# Effective desorption time of a rectangular laser heating pulse

## Premises

**Student:** A laser pulse of length $t_p$ heats a surface to a peak temperature $T_p$, and a layer on the surface desorbs. Why can't I multiply the desorption rate at $T_p$ by $t_p$ and be done?

**Lecturer:** That product assigns the peak rate to the whole pulse, and it leaves out whatever desorbs after the light is off. The time that should multiply the peak rate follows from four premises.

1. The solid fills the half-space $z\ge 0$ and starts at a uniform temperature $T_0>0$. Heat moves along $z$ by Fourier conduction, with constant conductivity $\kappa$ and constant heat capacity per volume $C$.
2. The light is absorbed in the plane $z=0$, uniformly over the surface. The absorbed flux is a constant $q$ for $0<t<t_p$ and zero afterwards.
3. The desorbing layer has the temperature of that plane. It has no heat capacity or thermal resistance of its own, and no heat leaves the surface by desorption, radiation or contact with a gas.
4. Desorption is of first order, with a constant prefactor $\nu$ and a constant activation energy $E$ per particle. Desorbed particles do not return, and the layer is not replenished.

With $N$ the number of particles per area, $T(t)$ the surface temperature and $k$ Boltzmann's constant, the last premise reads

$$\frac{dN}{dt}=-r(T)\,N,\qquad r(T)=\nu\exp\!\left(-\frac{E}{kT}\right).\tag{1}$$

**Student:** But the layer is being used up while the surface heats. Doesn't that spoil any description by a single time?

**Lecturer:** For first order the depletion separates from the heating. Divide (1) by $N$ and integrate from $t=0$, where $N=N_0$, to the end of an observation window $t_w>t_p$:

$$\frac{N(t_w)}{N_0}=e^{-\Omega},\qquad \Omega=\int_0^{t_w} r\bigl(T(t)\bigr)\,dt.\tag{2}$$

By premise 3 the temperature does not depend on $N$, so neither does the integrated rate $\Omega$. The removed fraction is $1-e^{-\Omega}$, however much of the layer goes. We define the effective desorption time $\tau$ by

$$\Omega=r(T_p)\,\tau.\tag{3}$$

A surface held at $T_p$ for the time $\tau$ loses the same fraction as the pulsed surface does. To find $\tau$ we first need $T(t)$.

## The surface temperature

**Student:** The boundary condition fixes a flux, and you want a temperature. How do you get from one to the other?

**Lecturer:** Solve for the flux first. Let $T_s(z,t)$ be the temperature inside the solid, so that $T(t)=T_s(0,t)$, and let $j=-\kappa\,\partial T_s/\partial z$ be the heat flux. Energy conservation, $C\,\partial T_s/\partial t=-\partial j/\partial z$, differentiated with respect to $z$ and multiplied by $-\kappa$, gives

$$\frac{\partial j}{\partial t}=D\,\frac{\partial^2 j}{\partial z^2},\qquad D=\frac{\kappa}{C}.$$

Suppose for the moment that the light is switched on at $t=0$ and stays on. Then $j=q$ at the surface, while $j=0$ initially and at great depth. These conditions contain no length, so we try $j=q\,f(\eta)$ with $\eta=z/(2\sqrt{Dt})$. The equation becomes $f''+2\eta f'=0$, whence $f'$ is proportional to $e^{-\eta^2}$. The conditions $f(0)=1$ and $f(\infty)=0$ select the complementary error function:

$$j(z,t)=q\,\operatorname{erfc}\!\left(\frac{z}{2\sqrt{Dt}}\right).$$

Now integrate Fourier's law from the surface to great depth, where the temperature is still $T_0$. An integration by parts gives

$$\int_0^\infty\operatorname{erfc}\eta\,d\eta=\frac{2}{\sqrt\pi}\int_0^\infty\eta\,e^{-\eta^2}d\eta=\frac{1}{\sqrt\pi},$$

and therefore

$$T(t)-T_0=\frac1\kappa\int_0^\infty j\,dz=\frac{2q\sqrt{Dt}}{\kappa\sqrt\pi}=2q\sqrt{\frac{t}{\pi\kappa C}}.\tag{4}$$

**Student:** That grows without limit. You haven't switched the laser off.

**Lecturer:** The conduction problem is linear, because $\kappa$ and $C$ are constant. A rectangular pulse is a flux $+q$ starting at $t=0$ plus a flux $-q$ starting at $t_p$, so we subtract from (4) a copy delayed by $t_p$. With the scaled time $s=t/t_p$,

$$T=T_0+\Delta T\,\theta(s),\qquad \Delta T=2q\sqrt{\frac{t_p}{\pi\kappa C}},\tag{5}$$

$$\theta(s)=\begin{cases}\sqrt s, & 0\le s\le 1,\\ \sqrt s-\sqrt{s-1}, & s\ge 1.\end{cases}\tag{6}$$

The first branch rises from 0 to 1. The second equals $1/(\sqrt s+\sqrt{s-1})$, so it falls steadily from 1 towards 0. The peak therefore lies at the end of the pulse, and $T_p=T_0+\Delta T$.

## The large parameter

**Student:** I suppose you now linearise $1/T$ about the peak. I object, because the temperature runs all the way from $T_0$ to $T_p$, and that need not be a small change.

**Lecturer:** We can keep the full Arrhenius exponent. Measure the distance below the peak by $u=1-\theta$, and put $\delta=\Delta T/T_p$, which lies between 0 and 1 because $T_0>0$. Then $T=T_p(1-\delta u)$, and

$$\frac{E}{kT}-\frac{E}{kT_p}=\frac{E}{kT_p}\,\frac{\delta u}{1-\delta u}=\beta y,$$

where

$$\beta=\frac{E\,\Delta T}{kT_p^2},\qquad y=\frac{u}{1-\delta u}.\tag{7}$$

The variable $y$ is zero at the peak and increases with $u$. The rate relative to its peak value is $e^{-\beta y}$, so (2) and (3) give

$$\frac{\tau}{t_p}=\int_0^{s_w}e^{-\beta y(s)}\,ds,\qquad s_w=\frac{t_w}{t_p}.\tag{8}$$

Nothing has been approximated beyond the four premises. Three pure numbers remain: $\beta$, $\delta$ and $s_w$. We shall evaluate (8) for large $\beta$ at fixed $\delta$ and $s_w$, and this is the meaning of the condition $kT_p^2\ll E\,\Delta T$. The integrand falls by a factor $e$ when $y$ reaches $1/\beta$, so in this limit the integral is governed by temperatures close to the peak even when the total rise is large.

## The time spent at each temperature

**Student:** Then I would expand about the maximum and do a Gaussian integral, which gives a width proportional to $\beta^{-1/2}$.

**Lecturer:** A Gaussian requires a smooth maximum with zero slope, and (6) has a corner. Just before $s=1$ the slope of $\theta$ is $1/2$. Just after it, $\theta$ falls as $1-\sqrt{s-1}$, with a slope that is infinite at the corner. So we change the integration variable from time to temperature and ask how long the surface stays in each interval $d\theta$.

On the heating branch $s=\theta^2$, and the scaled time per unit of $\theta$ is

$$w_h=\frac{ds}{d\theta}=2\theta=2-2u.\tag{9}$$

On the cooling branch we have both $\theta=\sqrt s-\sqrt{s-1}$ and $1/\theta=\sqrt s+\sqrt{s-1}$. Their sum is $2\sqrt s$, so

$$s=\frac14\left(\theta+\frac1\theta\right)^2=\frac14\left(\theta^2+2+\theta^{-2}\right).$$

Differentiating, and reversing the sign because $\theta$ now decreases with time, we get

$$w_c=-\frac{ds}{d\theta}=\frac12\left(\theta^{-3}-\theta\right)=2u+3u^2+O(u^3).\tag{10}$$

The last step uses $\theta=1-u$ and the binomial series $(1-u)^{-3}=1+3u+6u^2+O(u^3)$.

**Student:** So $w_c$ vanishes at the peak. How can the cooling take no time there, when the cooling tail is so much longer than the pulse?

**Lecturer:** The long tail is the term $\theta^{-3}$, which is large at small $\theta$, where the surface is nearly back at $T_0$. Near the peak the sudden loss of the flux produces the square-root drop. Falling by a small amount $u$ takes a scaled time of about $u^2$, whereas climbing through that same last interval took about $2u$.

For a temperature that is passed on both branches the two weights add:

$$w=w_h+w_c=\frac12\left(3\theta+\theta^{-3}\right)=2+3u^2+O(u^3).\tag{11}$$

The terms linear in $u$ have cancelled, which will simplify the first correction.

## Evaluating the integral

**Student:** The branches don't cover the same temperatures, though. The heating starts from $T_0$, and the cooling hasn't returned there when the window closes.

**Lecturer:** Then we split the integral at the temperature of the closing moment. Write $\theta_w=\theta(s_w)$, and let $u_w$ and $y_w$ be the corresponding values of $u$ and $y$. Both branches cover $0\le u\le u_w$. What remains is the start of the pulse, $0\le s<\theta_w^2$, during which $y>y_w$. Its contribution $R$ to (8) is no greater than its duration times the largest value of the integrand:

$$0\le R\le\theta_w^2\,e^{-\beta y_w}.$$

In the shared range we use $y$ as the variable. Inverting (7) gives

$$u=\frac{y}{1+\delta y},\qquad \frac{du}{dy}=\frac{1}{(1+\delta y)^2},$$

so that (8) becomes

$$\frac{\tau}{t_p}=\int_0^{y_w}g(y)\,e^{-\beta y}\,dy+R,\qquad g(y)=\frac{w}{(1+\delta y)^2}.\tag{12}$$

The function $g$ does not contain $\beta$. To expand it, note that $u^2=y^2+O(y^3)$, so (11) gives $w=2+3y^2+O(y^3)$. Multiplying by $(1+\delta y)^{-2}=1-2\delta y+3\delta^2y^2+O(y^3)$ yields

$$g(y)=2-4\delta\,y+(3+6\delta^2)\,y^2+O(y^3).\tag{13}$$

**Student:** That is a series for small $y$, and you are about to integrate it up to $y_w$, which need not be small. Why is that allowed?

**Lecturer:** Because the error can be bounded. For a finite window $\theta_w>0$, so $g$ is smooth on the whole closed interval from 0 to $y_w$. By Taylor's theorem, $g$ differs there from the quadratic in (13) by at most $My^3$, with a constant $M$ that depends on $\delta$ and $s_w$ but not on $\beta$. We also have

$$\int_0^\infty y^n e^{-\beta y}\,dy=\frac{n!}{\beta^{n+1}}.\tag{14}$$

Replacing $g$ by the quadratic therefore changes the integral by at most $6M/\beta^4$. Extending the integral of the quadratic from $y_w$ to infinity adds $e^{-\beta y_w}$ times a polynomial in $1/\beta$. That addition, like $R$, falls faster than any power of $1/\beta$. Applying (14) to the three terms of (13), we obtain

$$\frac{\tau}{t_p}=\frac{2}{\beta}-\frac{4\delta}{\beta^2}+\frac{6+12\delta^2}{\beta^3}+O(\beta^{-4}).$$

Take out the factor $2/\beta$ and use $\delta/\beta=kT_p/E$, which follows from (7):

$$\tau=\tau_0\left[1-\frac{2kT_p}{E}+\frac{3+6\delta^2}{\beta^2}+O(\beta^{-3})\right],\qquad \tau_0=\frac{2t_p}{\beta}.\tag{15}$$

To leading order, then, the effective time and the integrated rate are

$$\boxed{\;\tau_0=2t_p\,\frac{kT_p^2}{E\,\Delta T},\qquad \Omega\simeq\nu\exp\!\left(-\frac{E}{kT_p}\right)\,2t_p\,\frac{kT_p^2}{E\,\Delta T}\;}\tag{16}$$

This holds under premises 1 to 4, for $kT_p^2\ll E\,\Delta T$, at fixed $\Delta T/T_p$ and for a fixed finite window that extends beyond the pulse.

## What the result means

**Student:** I would have read the factor 2 as one share for heating and one for cooling.

**Lecturer:** Treating the branches separately shows otherwise. With $w_h$ from (9) in place of $w$, the function $g$ begins as $2-(2+4\delta)y$. With $w_c$ from (10), it begins as $2y$. Equation (14) then gives the two parts of $\tau$:

$$\frac{\tau_h}{t_p}=\frac2\beta-\frac{2+4\delta}{\beta^2}+O(\beta^{-3}),\qquad \frac{\tau_c}{t_p}=\frac{2}{\beta^2}+O(\beta^{-3}).\tag{17}$$

The whole leading term comes from heating, and cooling supplies a share of about $1/\beta$ of the integrated rate. The factor 2 comes from the square-root law, whose slope at the end of the pulse is $\Delta T/(2t_p)$, half the mean heating rate. Indeed, as $t$ approaches $t_p$ from below,

$$\frac{d\ln r}{dt}=\frac{E}{kT^2}\,\frac{dT}{dt}\;\longrightarrow\;\frac{E}{kT_p^2}\,\frac{\Delta T}{2t_p}=\frac{1}{\tau_0}.$$

So $\tau_0$ is the time constant with which the rate is growing when the light goes off.

In the sum of the two parts of (17), the cooling term cancels the $-2/\beta^2$ that comes from the curvature of the heating curve. The surviving first correction in (15), $-2kT_p/E$, comes from the factor $(1+\delta y)^{-2}$, that is, from the curvature of $1/T$. It is the term that a linearised exponent would have lost.

**Student:** If the first correction is $2kT_p/E$, shouldn't the condition simply be $kT_p\ll E$?

**Lecturer:** That condition is too weak, because the next term contains $3/\beta^2$, and a small temperature rise makes $\beta$ small even when $E/kT_p$ is large. To see what happens then, note that $u\le1$ implies $y\le1/(1-\delta)$. Equation (8) therefore gives

$$t_w\,e^{-\beta/(1-\delta)}\le\tau\le t_w.$$

As $\Delta T$ goes to zero, $\tau$ tends to $t_w$, as it must for a surface at constant temperature, while $\tau_0$ diverges. In the other direction, $kT_p/E=\delta/\beta$ is less than $1/\beta$. The single condition $\beta\gg1$ thus makes both corrections written in (15) small.

**Student:** I still distrust the window. It has disappeared from (16), yet the rate never drops below $r(T_0)$, which is positive. If I wait for ever, $\Omega$ diverges.

**Lecturer:** It does, and that is why the window is part of the statement. We can bound what a longer wait adds. The surface cools steadily after the pulse, so for any later time $t_2>t_w$ the rate between $t_w$ and $t_2$ is at most its value at $T_w=T(t_w)$. Hence

$$0\le\Omega(t_2)-\Omega(t_w)\le r(T_w)\,(t_2-t_w).\tag{18}$$

Since $r(T_w)=r(T_p)\,e^{-\beta y_w}$, the result (16) carries over to the longer window provided that $(t_2-t_w)\,e^{-\beta y_w}\ll\tau_0$.

## An infrared pulse on oxidised tungsten

**Student:** Then show me the size of the effect for an infrared pulse of 50 ns that drives the oxide off a tungsten surface.

**Lecturer:** We represent the oxidised tungsten by a model: a metal half-space carrying an oxide layer that obeys premises 3 and 4. For the metal we assume $\kappa$ = 150 W/(m K) and $C$ = 3 J/(cm³ K). For the oxide we assume $E$ = 2.5 eV and $\nu$ = 10¹³ s⁻¹. These are round assumed parameters, so the results belong to the model and are not properties of tungsten or its oxides.

Let the absorbed fluence be $qt_p$ = 0.8 J/cm², the starting temperature $T_0$ = 300 K and the window $t_w$ = 1000 ns. The infrared wavelength and the reflectance need not be specified, because premise 2 is stated in terms of the absorbed flux, here $q$ = 1.60 × 10⁷ W/cm².

Equation (5) gives $\Delta T$ = 1903 K, so $T_p$ = 2203 K and $\delta$ = 0.864. Then $E/kT_p$ = 13.2 and $\beta$ = 11.4. The peak rate from (1) is $r(T_p)$ = 1.91 × 10⁷ s⁻¹, and (16) gives

**$\tau_0$ = 8.79 ns,**

which is 17.6 % of the pulse length.

**Student:** That $\beta$ is hardly infinite. How does the expansion compare with the integral itself?

**Lecturer:** In the bracket of (15) the first correction subtracts 0.152 and the second adds 0.0578. The table compares the successive approximations with a numerical integration of (8) along the temperature history (6). In each row $\Omega=r(T_p)\,\tau$, and the removed fraction is $1-e^{-\Omega}$.

| Choice of effective time | $\tau$ (ns) | $\Omega$ | Removed (%) |
|---|---|---|---|
| Whole pulse length | 50 | 0.955 | 61.5 |
| Leading order, (16) | 8.79 | 0.168 | 15.5 |
| Two terms of (15) | 7.46 | 0.142 | 13.3 |
| Three terms of (15) | 7.96 | 0.152 | 14.1 |
| Numerical integral (8) | 7.83 | 0.150 | 13.9 |

The leading-order time exceeds the numerical one by 12 %, and each of the two corrections brings the estimate closer. The cooling branch supplies 8.5 % of the numerical integral, against the leading estimate $1/\beta$ = 8.8 %.

The curves for two and three terms of (15) enclose the numerical integral and close in on it as $\beta$ grows, while all three approach the leading-order value $\tau/\tau_0=1$. The plot shows this ratio against $\beta$, with $\delta$ = 0.864 and $s_w$ = 20 held at the values of our example. At the marked $\beta$ = 11.4 the three terms are within 2 % of the integral, but at the smallest $\beta$ shown both truncated series miss it badly.

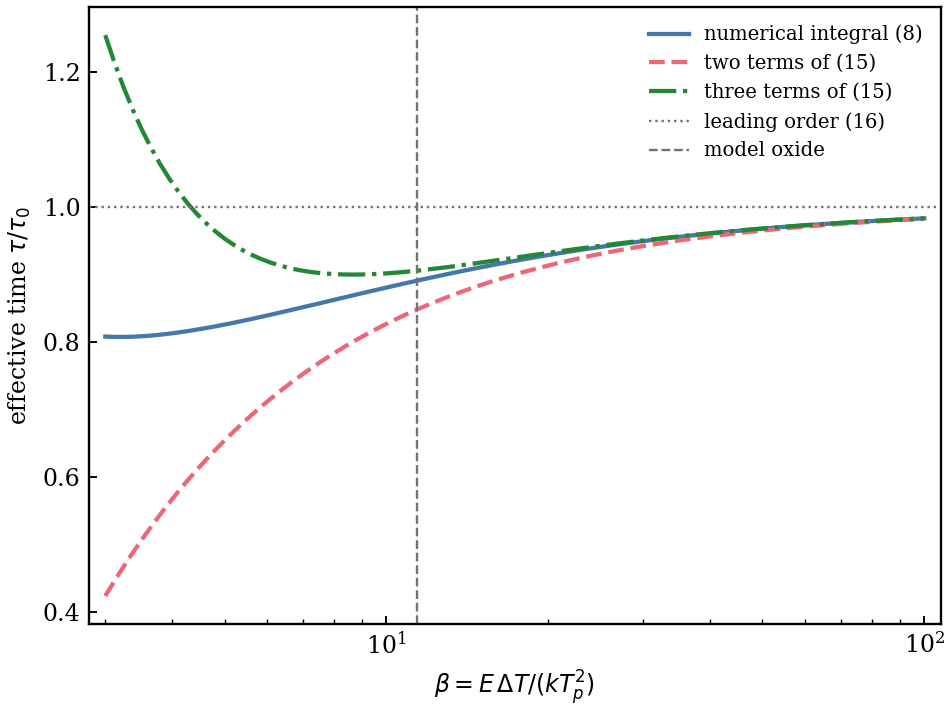

When the window closes, the surface is at $T_w$ = 515 K. By (18), waiting until $t_2$ = 1 s adds at most 3.6 × 10⁻¹² to $\Omega$, so the longer window leaves the figures in the table unchanged.

**Student:** So my product of peak rate and pulse length overstates the integrated rate by a factor of 6.4.

**Lecturer:** Yes, and it predicts the removal of 61.5 % of the model oxide, whereas the pulse removes 13.9 %. That is the fraction the layer would lose in 7.83 ns at the peak temperature.